# Telling damping from a displaced surface

When two explanations fit the same number, a second number is needed, and where to take it can be planned in advance. The energy loss of a fast ion near a metal shows how.

A proton of 400 keV flies parallel to a flat, aluminium-like metal with a plasmon energy of 15 eV. Its electric field sets the surface electrons oscillating, and the proton pays for their motion. If the electrons move without friction and the metal ends at a sharp plane, the loss per length at height $z$ follows a closed formula, $S_0(z)$.

Now suppose you are given a program that computes this loss, but not its source code. At one height its answer exceeds $S_0$. Two explanations are on the table:

- **Damping:** the program includes friction on the electrons, with a damping energy of 1 eV.
- **Displacement:** there is no friction, but the program places the metal surface 0.05 nm nearer to the proton than you assumed.

The figure shows what each predicts, always divided by $S_0$ for the assumed, "nominal" plane.

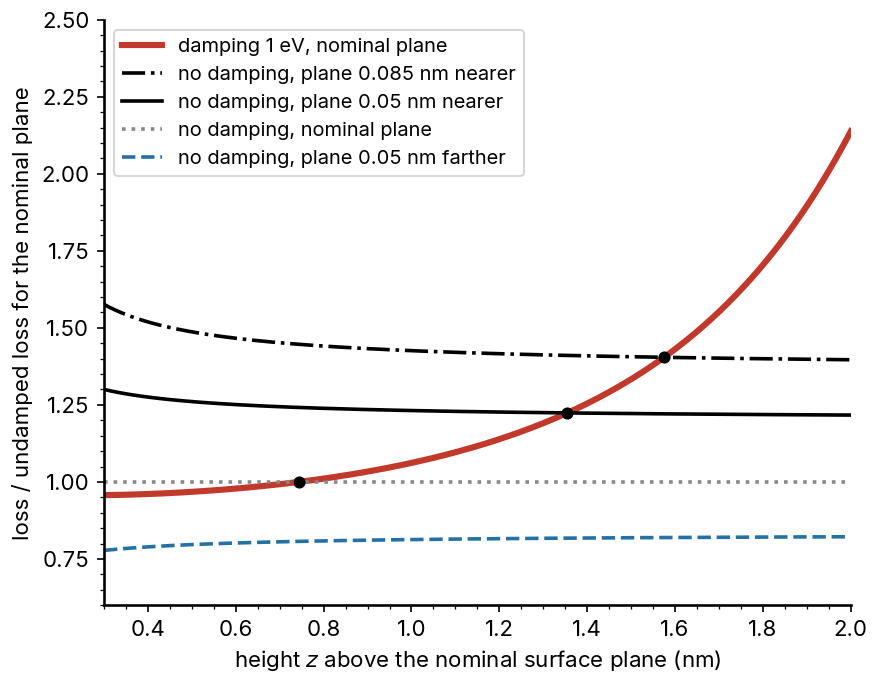

Find the middle black dot, where the red curve meets the solid black one. If your run happened to be at that height, both explanations give exactly the excess you can read there. Repeating the run with more digits would not help. You have to change the height.

## Why the curves part

Well away from the surface, the frictionless loss falls nearly as $e^{-2qz}$, where $q=1.84\ \text{nm}^{-1}$ is the frequency of the surface oscillation divided by the proton's speed. Bringing the plane nearer by $d$ replaces $z$ by $z-d$, which multiplies the loss by about

$$e^{2qd}=e^{2(1.84)(0.05)}\approx1.20 .$$

The height has dropped out. That is why the solid black curve is almost level over its right half, close to this value. The small remainder comes from a slowly varying factor that the exponential leaves out.

Friction acts differently. It lets the metal absorb energy at frequencies well below that of the surface oscillation. The slow parts of the proton's field reach farther than the fast ones, so with growing height this extra absorption makes up an ever larger share of what is left. The red curve therefore climbs.

## Which way to move?

In the figure, the gap between red and solid black is widest at the right edge. Whether that is the best place for the second run depends on the kind of error the program makes.

Suppose first that the error is a fixed percentage, say 10%. At 2.0 nm the two predictions differ by a factor of $2.14/1.22\approx1.75$. At 0.5 nm they differ by $1.26/0.97\approx1.30$. Both heights can decide, and the far one does so more comfortably.

Suppose instead that the error is a fixed amount, say 0.001 eV/nm at every height. Then the ratios must be turned back into energies. The frictionless loss is 0.677 eV/nm at 0.5 nm, but only 0.00141 eV/nm at 2.0 nm. The gaps become

$$\begin{aligned}
0.5\ \text{nm}:&\quad (1.26-0.97)\times0.677\approx0.20\ \text{eV/nm},\\
2.0\ \text{nm}:&\quad (2.14-1.22)\times0.00141\approx0.0013\ \text{eV/nm}.
\end{aligned}$$

The far gap barely exceeds the error, while the near gap is about 200 times as large as it. Now the second run belongs close to the surface. The verdict there is also easy to read: the two candidates lie on opposite sides of the dotted line.

## A test that uses all three dots

There is another way to put the question. Take the program's answer at each height, insist that displacement is the whole story, and work out the shift $d$ that would be needed. A true displacement must return the same $d$ every time.

Follow the red curve through the dots from left to right and note which frictionless curve it meets at each. The required shift starts at zero, then becomes 0.05 nm, then 0.085 nm. A surface cannot sit in three places, so a program that produced these results would have something other than a displaced plane in it. This test needs no theory of damping at all. It only asks one explanation to agree with itself.

## If both are present

The program might contain friction and a displaced plane together. The figure then suggests a division of labour. At 0.5 nm, the damping changes the loss by only about 3%, while the displacement changes it by about 26%, so a run there mainly fixes the plane. With the plane known, a run near 2 nm fixes the damping. A third height, in between, checks the pair.

For measurements on a real metal, the curves would first have to be recalculated. They assume that the electron gas offers no resistance to compression, and including that resistance in a simple model lowers the loss at 0.5 nm by about a quarter, as much as the displacement we hoped to detect.